# Residual chloride set by back reaction with HCl

During the water pulse of a metal chloride process, two conversions run at once on the surface. Water turns chloride into hydroxyl, and HCl turns hydroxyl back into chloride:

$$\text{M–Cl}+\text{H}_2\text{O}\rightleftharpoons\text{M–OH}+\text{HCl}.$$

If the gas at the surface holds a fixed ratio of water to HCl, the second conversion sets a floor under the chloride fraction. The derivation below finds the floor from thermodynamics, shows that a surface starting above it cannot cross it, and then obtains the time needed to approach it.

## 1. Premises and conventions

**Sites.** The surface has a large, fixed number $N$ of equivalent sites. Each site carries either one Cl or one OH. A metal atom with two such ligands counts as two sites. The chloride fraction is

$$x=\frac{N_{\text{Cl}}}{N},\qquad 1-x=\frac{N_{\text{OH}}}{N}.$$

It refers to surface sites, not to atoms in the film.

**One reaction.** The exchange above is the sole process that changes $x$. The metal chloride precursor has been purged, hydroxyl groups do not condense with each other, and intermediates hold no population.

**Ideal surface.** The free energy of a ligand does not depend on its neighbours. At each $x$ the ligands are arranged at random, so $x$ alone specifies the state of the surface.

**Gas.** Water and HCl are ideal gases with partial pressures $p_w>0$ and $p_h>0$ at the surface. Unless stated otherwise, these pressures and the temperature $T$ are constant during the pulse. Their ratio is

$$r=\frac{p_w}{p_h}.$$

**Equilibrium constant.** Both gases have the same standard pressure $p^\circ$. The constant $K$ belongs to the reaction as written from left to right, with site fractions for the surface species. One gas molecule is consumed and one is released, so $K$ has no dimension and $p^\circ$ will cancel.

## 2. Free energy of the surface and its gas

### Mixing of the ligands

The number of ways to place $xN$ chlorides on $N$ sites is

$$W=\frac{N!}{(xN)!\,[(1-x)N]!}.$$

For large $N$, Stirling's formula $\ln n!\simeq n\ln n-n$ gives

$$\ln W\simeq N\ln N-xN\ln(xN)-(1-x)N\ln[(1-x)N].$$

The linear terms have cancelled because $xN+(1-x)N=N$. The terms in $\ln N$ cancel for the same reason, which leaves

$$\frac{\ln W}{N}=-x\ln x-(1-x)\ln(1-x).$$

The configurational entropy is $k_B\ln W$. It contributes $-k_BT\ln W$ to the free energy.

### Exchange with the gas

Let $f_{\text{Cl}}$ and $f_{\text{OH}}$ be the free energies of one site with each ligand, without the configurational part. They depend on temperature and are taken as independent of pressure.

Starting from a fully chlorinated surface, a fraction $1-x$ has been converted when the chloride fraction is $x$. Per surface site, the gas has then lost $1-x$ water molecules and gained $1-x$ HCl molecules. Its free energy has changed by $(1-x)(\mu_h-\mu_w)$, where $\mu_h$ and $\mu_w$ are chemical potentials per molecule.

The total free energy per site, apart from a constant, is therefore

$$\begin{aligned}g(x)={}&x f_{\text{Cl}}+(1-x)f_{\text{OH}}+(1-x)(\mu_h-\mu_w)\\&+k_BT\,[x\ln x+(1-x)\ln(1-x)].\end{aligned}$$

For the ideal gases,

$$\mu_i=\mu_i^\circ+k_BT\ln\frac{p_i}{p^\circ},\qquad i=w,h.$$

Subtracting the two expressions removes the standard pressure:

$$\mu_h-\mu_w=\mu_h^\circ-\mu_w^\circ-k_BT\ln r.$$

## 3. The equilibrium chloride fraction

The standard free energy of reaction, products minus reactants, is

$$\Delta g^\circ=f_{\text{OH}}+\mu_h^\circ-f_{\text{Cl}}-\mu_w^\circ,$$

and the equilibrium constant is

$$K=\exp\!\left(-\frac{\Delta g^\circ}{k_BT}\right).$$

Now differentiate $g$ at constant temperature and gas composition. The mixing term gives

$$\frac{d}{dx}[x\ln x+(1-x)\ln(1-x)]=\ln\frac{x}{1-x}.$$

The remaining terms give $f_{\text{Cl}}-f_{\text{OH}}-\mu_h+\mu_w$, which equals $-\Delta g^\circ+k_BT\ln r$. Since $-\Delta g^\circ=k_BT\ln K$,

$$\frac{dg}{dx}=k_BT\ln\!\left(\frac{Kr\,x}{1-x}\right).$$

The derivative vanishes when the argument of the logarithm is one:

$$Kr\,x=1-x.$$

Collecting the terms in $x$ gives the equilibrium fraction

$$\boxed{x_{\text{eq}}=\frac{1}{1+K\,p_w/p_h}}$$

The second derivative is

$$\frac{d^2g}{dx^2}=\frac{k_BT}{x(1-x)}>0\qquad(0<x<1).$$

Hence $g$ has a single minimum. It falls towards $x_{\text{eq}}$ from either side.

Rearranging the equilibrium condition gives the law of mass action for this surface:

$$K=\frac{(1-x_{\text{eq}})\,p_h}{x_{\text{eq}}\,p_w}.$$

## 4. Why a longer pulse cannot cross the floor

The equilibrium value becomes a lower bound through the second law. At constant temperature and pressure, with constant chemical potentials in the gas and no other work supplied, the total free energy cannot increase during the reaction.

The height of $g$ above its minimum follows by integrating the derivative from $x_{\text{eq}}$ to $x$:

$$\frac{g(x)-g(x_{\text{eq}})}{k_BT}=x\ln\frac{x}{x_{\text{eq}}}+(1-x)\ln\frac{1-x}{1-x_{\text{eq}}}.$$

To verify this expression, differentiate its right side. The result is

$$\ln\frac{x}{1-x}+\ln\frac{1-x_{\text{eq}}}{x_{\text{eq}}},$$

and the second logarithm equals $\ln(Kr)$. The expression also vanishes at $x=x_{\text{eq}}$, as required.

Suppose that the pulse starts at $x_0\ge x_{\text{eq}}$ and that the fraction later lies below $x_{\text{eq}}$. Because $x$ changes continuously on a large surface, it must first pass through $x_{\text{eq}}$. There, $g$ has its minimum. Any later move to a smaller fraction would raise $g$, which the second law forbids. Therefore

$$x(t)\ge x_{\text{eq}}\qquad\text{for all }t\ge0,\quad\text{if }x_0\ge x_{\text{eq}}.$$

The starting condition matters. A surface that starts below $x_{\text{eq}}$ is already below the floor. A further decrease would raise its free energy, so the reaction can move it towards more chloride but not towards less. Both cases are contained in

$$x(t)\ge\min(x_0,x_{\text{eq}}).$$

No rate constant entered this argument. Under the stated premises, changing the speed of the exchange leaves the floor in place.

## 5. How the surface approaches the floor

To find the time dependence, add a kinetic premise: both directions are elementary steps that follow mass action. With forward constant $k_f$ and reverse constant $k_r$, each in Pa⁻¹ s⁻¹,

$$\frac{dx}{dt}=-k_fp_w\,x+k_rp_h(1-x).$$

The first term counts chlorides removed by water. The second counts hydroxyls converted back by HCl.

### Linking the two rate constants

At equilibrium the net rate is zero, so

$$k_fp_w\,x_{\text{eq}}=k_rp_h(1-x_{\text{eq}}).$$

Solving for the ratio of constants and using the mass-action result gives

$$\frac{k_f}{k_r}=\frac{p_h(1-x_{\text{eq}})}{p_w\,x_{\text{eq}}}=K.$$

Thus $k_r=k_f/K$. The two rate constants cannot be chosen independently once $K$ is known.

### Solving the rate equation

Collect the terms in $x$ and define

$$\lambda=k_fp_w+k_rp_h.$$

The rate equation becomes $dx/dt=k_rp_h-\lambda x$. Dividing the constant term by $\lambda$ gives

$$\frac{k_rp_h}{\lambda}=\frac{1}{1+(k_f/k_r)(p_w/p_h)}=x_{\text{eq}}.$$

Consequently,

$$\frac{dx}{dt}=-\lambda(x-x_{\text{eq}}).$$

The difference $x-x_{\text{eq}}$ decays exponentially:

$$x(t)=x_{\text{eq}}+(x_0-x_{\text{eq}})e^{-\lambda t}.$$

For $x_0>x_{\text{eq}}$, the exponential term is positive at every finite time. The surface approaches the floor from above and reaches it in the limit of an unlimited pulse.

The decay rate can also be written with the floor itself. Since $k_rp_h=k_fp_w/(Kr)$ and $1-x_{\text{eq}}=Kr/(1+Kr)$,

$$\lambda=k_fp_w\left(1+\frac{1}{Kr}\right)=\frac{k_fp_w}{1-x_{\text{eq}}}.$$

To come within a chosen distance $\delta$ of the floor, where $0<\delta<x_0-x_{\text{eq}}$, the pulse must last

$$t_\delta=\frac{1}{\lambda}\ln\frac{x_0-x_{\text{eq}}}{\delta}.$$

### What an irreversible model would predict

Setting $k_r=0$ removes the back reaction and gives

$$x_{\text{irr}}(t)=x_0e^{-k_fp_wt}.$$

This function tends to zero. It passes the value $x_{\text{eq}}$ at

$$t_\times=\frac{1}{k_fp_w}\ln\frac{x_0}{x_{\text{eq}}}.$$

Beyond $t_\times$, the irreversible model predicts fractions that the reversible surface cannot reach at the same gas composition.

## 6. Consequences for the water pulse

### Pressure and pressure ratio do different jobs

Multiply both partial pressures by the same positive factor. Their ratio stays the same, so $x_{\text{eq}}$ does not change. The rate $\lambda$ is multiplied by that factor. A higher pressure at fixed composition therefore shortens the approach without lowering the floor.

To lower the floor at fixed temperature, $r$ must rise. Differentiation gives

$$\frac{\partial\ln x_{\text{eq}}}{\partial\ln r}=-(1-x_{\text{eq}}).$$

When $Kr$ is much larger than one, this slope approaches $-1$, and the floor approaches $p_h/(Kp_w)$.

### Allowed HCl for a target fraction

Let the target be $x_*$, with $0<x_*<1$. The floor permits it if $x_{\text{eq}}\le x_*$. This condition is equivalent to $1+Kr\ge1/x_*$, or

$$p_h\le Kp_w\frac{x_*}{1-x_*}.$$

This is a limit on HCl at the reacting surface. Meeting it with equality places the floor exactly at the target, which a surface starting above then approaches without reaching it in finite time. A finite pulse needs a lower HCl pressure.

### Temperature at fixed composition

Let $\Delta h^\circ$ be the standard reaction enthalpy per exchange. The van 't Hoff relation at fixed standard pressure is $d\ln K/dT=\Delta h^\circ/(k_BT^2)$. Applying it to the floor gives

$$\left(\frac{\partial x_{\text{eq}}}{\partial T}\right)_r=-x_{\text{eq}}(1-x_{\text{eq}})\frac{\Delta h^\circ}{k_BT^2}.$$

Heating lowers the floor if the exchange is endothermic and raises it if the exchange is exothermic.

### A gas composition that changes during the pulse

Suppose now that the pressures vary with time, but their ratio never exceeds $r_{\max}$. Define

$$b=\frac{1}{1+Kr_{\max}}.$$

At every instant, the equilibrium fraction for the current gas is at least $b$. The rate equation therefore implies

$$\frac{d(x-b)}{dt}\ge-\lambda(t)(x-b).$$

Multiplying by the positive factor $\exp\!\left(\int_0^t\lambda(s)\,ds\right)$ turns this inequality into

$$\frac{d}{dt}\left[(x-b)\exp\!\left(\int_0^t\lambda(s)\,ds\right)\right]\ge0.$$

If $x_0\ge b$, the bracket starts nonnegative and stays nonnegative. Hence $x(t)\ge b$. For a varying composition, the cleanest gas reached during the pulse supplies the bound.

This explains the role of sweeping HCl away. At equilibrium the surface has no net production of HCl. If gas flow removes HCl, maintaining a constant $p_h$ requires a supply from the feed or from other surfaces. If that supply stops and $p_h$ falls while $p_w$ stays constant, the floor falls too.

## 7. When the reaction supplies its own HCl

A closed volume shows how a finite water dose creates its own limiting composition. Start with $x_0=1$, no HCl, and $m>0$ water molecules per surface site. Let $\xi=1-x$ be the converted fraction at equilibrium.

Each conversion consumes one water molecule and releases one HCl molecule. At uniform temperature in the closed volume, the final pressure ratio is

$$r=\frac{m-\xi}{\xi}.$$

The equilibrium condition $\xi=Kr(1-\xi)$ becomes

$$\xi^2=K(1-\xi)(m-\xi).$$

Between zero and the smaller of $1$ and $m$, the left side rises from zero while the right side falls to zero. There is one physical solution. Expanding the equation and choosing that root gives

$$\xi=\frac{2Km}{K(1+m)+\sqrt{K^2(1+m)^2+4(1-K)Km}}.$$

The remaining chloride is $x=1-\xi$. For every finite $m$ it is positive, because $\xi=1$ would make the right side of the equilibrium condition zero and the left side one.

For a large dose, write the same condition as

$$x=\frac{\xi^2}{K(m-\xi)}.$$

Since $\xi\le1$, increasing $m$ without limit drives $x$ to zero and $\xi$ to one. It follows that $mx\to1/K$. In this closed case, more water lowers the residue by changing the final composition. More waiting time after equilibrium does not.

## 8. Numerical illustration: ZrCl₄ and water at 400 °C

Consider a model zirconium oxide surface after a ZrCl₄ pulse and purge. The exchange is

$$\text{Zr–Cl}+\text{H}_2\text{O}\rightleftharpoons\text{Zr–OH}+\text{HCl}.$$

The gas at the surface is held at $p_w=$ 50 Pa and $p_h=$ 0.5 Pa. The model uses an assumed standard reaction free energy $\Delta g^\circ=$ 0.10 eV per exchange, an assumed forward constant $k_f=$ 0.2 Pa⁻¹ s⁻¹, and an assumed initial chloride fraction $x_0=$ 0.9. The results belong to this model.

**Equilibrium constant.** The absolute temperature is 673.15 K. The exponential formula gives $K=$ 0.178.

**Floor.** The pressure ratio is $r=$ 100, so $Kr=$ 17.8. The equilibrium fraction is

$x_{\text{eq}}=1/(1+Kr)=$ 0.0531.

Thus 5.31 percent of the sites retain chloride in the limit of a long pulse at this composition.

**Approach.** The reverse constant is $k_r=k_f/K=$ 1.12 Pa⁻¹ s⁻¹. The decay rate is $\lambda=$ 10.6 s⁻¹. The reversible and irreversible expressions give:

| Pulse length (s) | $x$ with back reaction | $x$ without back reaction |
|---:|---:|---:|
| 0.1 | 0.348 | 0.331 |
| 0.3 | 0.0887 | 0.0448 |
| 1.0 | 0.0531 | 4.09 × 10⁻⁵ |

The irreversible model crosses the floor at $t_\times=$ 0.283 s. At 0.3 s its prediction is already below the floor. After 1.0 s the reversible surface is still above the floor, by 2.2 × 10⁻⁵. Coming within $\delta=$ 0.001 of the floor takes 0.638 s.

Setting $k_r=0$ removes the floor, as the chloride fraction plotted on a logarithmic scale against pulse length shows for 400 °C, $p_w=$ 50 Pa, $p_h=$ 0.5 Pa, $\Delta g^\circ=$ 0.10 eV, $k_f=$ 0.2 Pa⁻¹ s⁻¹ and $x_0=$ 0.9. With back reaction the curve levels off at $x_{\text{eq}}=$ 0.0531, while without it the curve crosses this value at $t_\times$ and keeps falling.

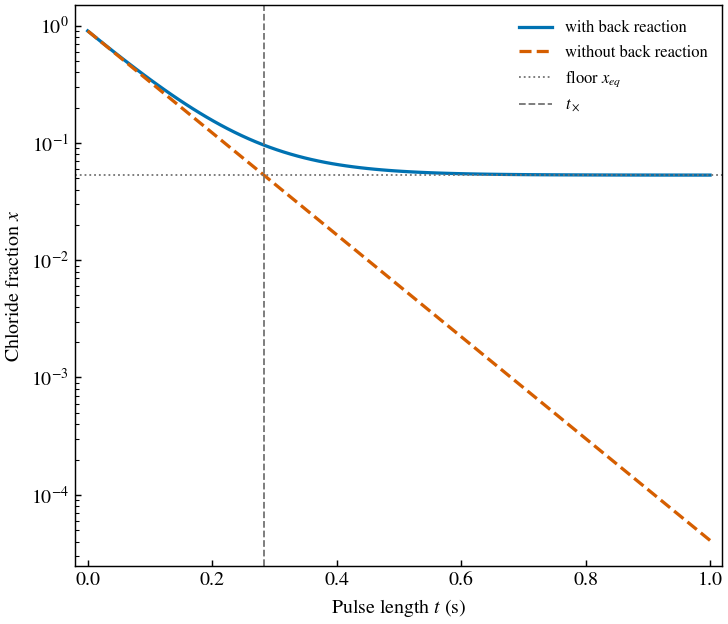

**Gas needed for a lower residue.** For a target of 1.0 percent chloride at the same water pressure, the HCl pressure must not exceed 0.0901 Pa. The present HCl pressure is above this limit, so extending the pulse at the present composition cannot meet the target.

**Effect of the assumed free energy.** Lowering $\Delta g^\circ$ by 0.05 eV changes the floor to 0.0231. Raising it by the same amount changes the floor to 0.117. The floor of this model is thus set by the reaction free energy and the gas ratio, while the pulse length determines how closely the surface approaches it.